# Total heat flow from the transmission at one frequency

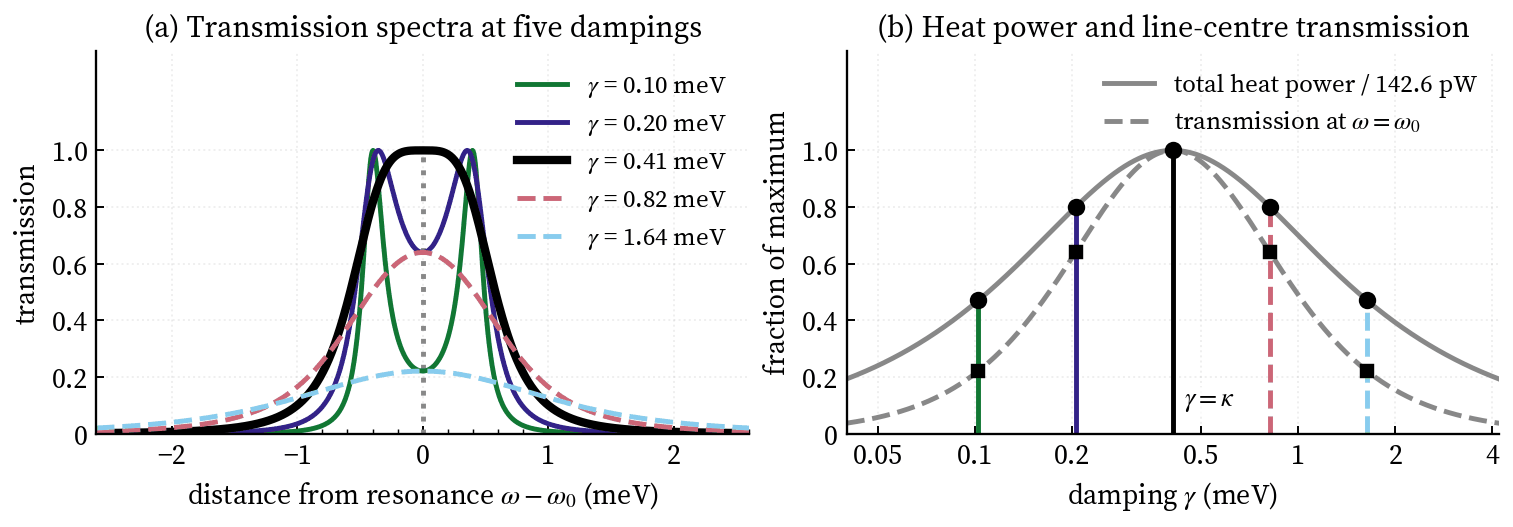

**Figure 1. Heat exchange between two identical, coupled resonances, calculated with a coupled-mode model.** The resonances are dipole vibrations along the line joining two spheres (radius 25 nm, centres 75 nm apart, 400 K and 300 K, rounded material values typical of silicon carbide). The damping $\gamma$ is the rate at which a vibration's amplitude decays. It is varied while the coupling stays at $\kappa = 0.409$ meV. **(a)** Transmission, the fraction of the greatest possible heat flow at each frequency $\omega$. The dotted line marks the resonance frequency $\omega_0$. **(b)** Power summed over all frequencies, relative to its maximum of 142.6 pW (solid curve, circles), and transmission at $\omega_0$ alone (dashed curve, squares). Vertical lines repeat the colours and line styles of (a). At $\gamma=\kappa$ the two curves meet, and a single circle marks the point.

The total heat power and the transmission at line centre would be measured in different ways, the first by following the flow of heat and the second by recording a spectrum. In this model, either one fixes the other. On the salmon line in Fig. 1b, the circle lies at 0.80 and the square at 0.64, which is $0.80^2$. The outermost pairs of markers obey the same rule, as can be checked by squaring the height of a circle there. The relation holds along the whole of both curves, because the model gives

$$
\frac{P}{P_{\max}}=\frac{2\gamma\kappa}{\gamma^2+\kappa^2},
\qquad
\mathcal T_0=\left(\frac{P}{P_{\max}}\right)^2,
$$

where $P$ is the total power, $P_{\max}$ its maximum and $\mathcal T_0$ the transmission at $\omega_0$. A single height on the dotted line in Fig. 1a therefore gives the heat carried by the entire spectrum. For the salmon curve, $\sqrt{0.64}\times142.6\ \text{pW}=114\ \text{pW}$. The square root also makes the estimate forgiving: a 10% error in $\mathcal T_0$ changes the inferred power by only about 5%. The power falls less than the height at line centre because other frequencies make up part of the loss. From the black curve to the salmon one, the centre drops to 0.64 but the band becomes broader. From the black curve to the dark blue one, the centre drops just as far, but two peaks of full transmission remain beside it. Either way, the total power drops only to 0.80.

The same rule shows that very different spectra can carry equal heat. Follow the green and light blue curves to the dotted line: one has a deep minimum there and the other a low, broad maximum, yet they meet. Their total powers must then be equal, and so must the areas under the two curves, if the tails beyond the plotted range are included. The green spectrum carries its heat in two narrow peaks of full transmission, the light blue one in a wide band of weak transmission. Such partners occur whenever two dampings multiply to $\kappa^2$, which places them at equal distances on either side of the black line on the logarithmic axis of Fig. 1b. The value of $\mathcal T_0$ thus determines the power but leaves two possible dampings. The shape of the spectrum decides between them: a dip at $\omega_0$ means $\gamma<\kappa$, and a single rounded peak below full transmission means $\gamma>\kappa$. To turn the relative power into picowatts, $P_{\max}$ must also be known; it is set by the coupling, the resonance frequency and the two temperatures. The result applies to this one pair of matched resonances. Real spheres would also exchange heat through other modes, so a measurement of their total heat flow would have to separate those contributions before the comparison could be made.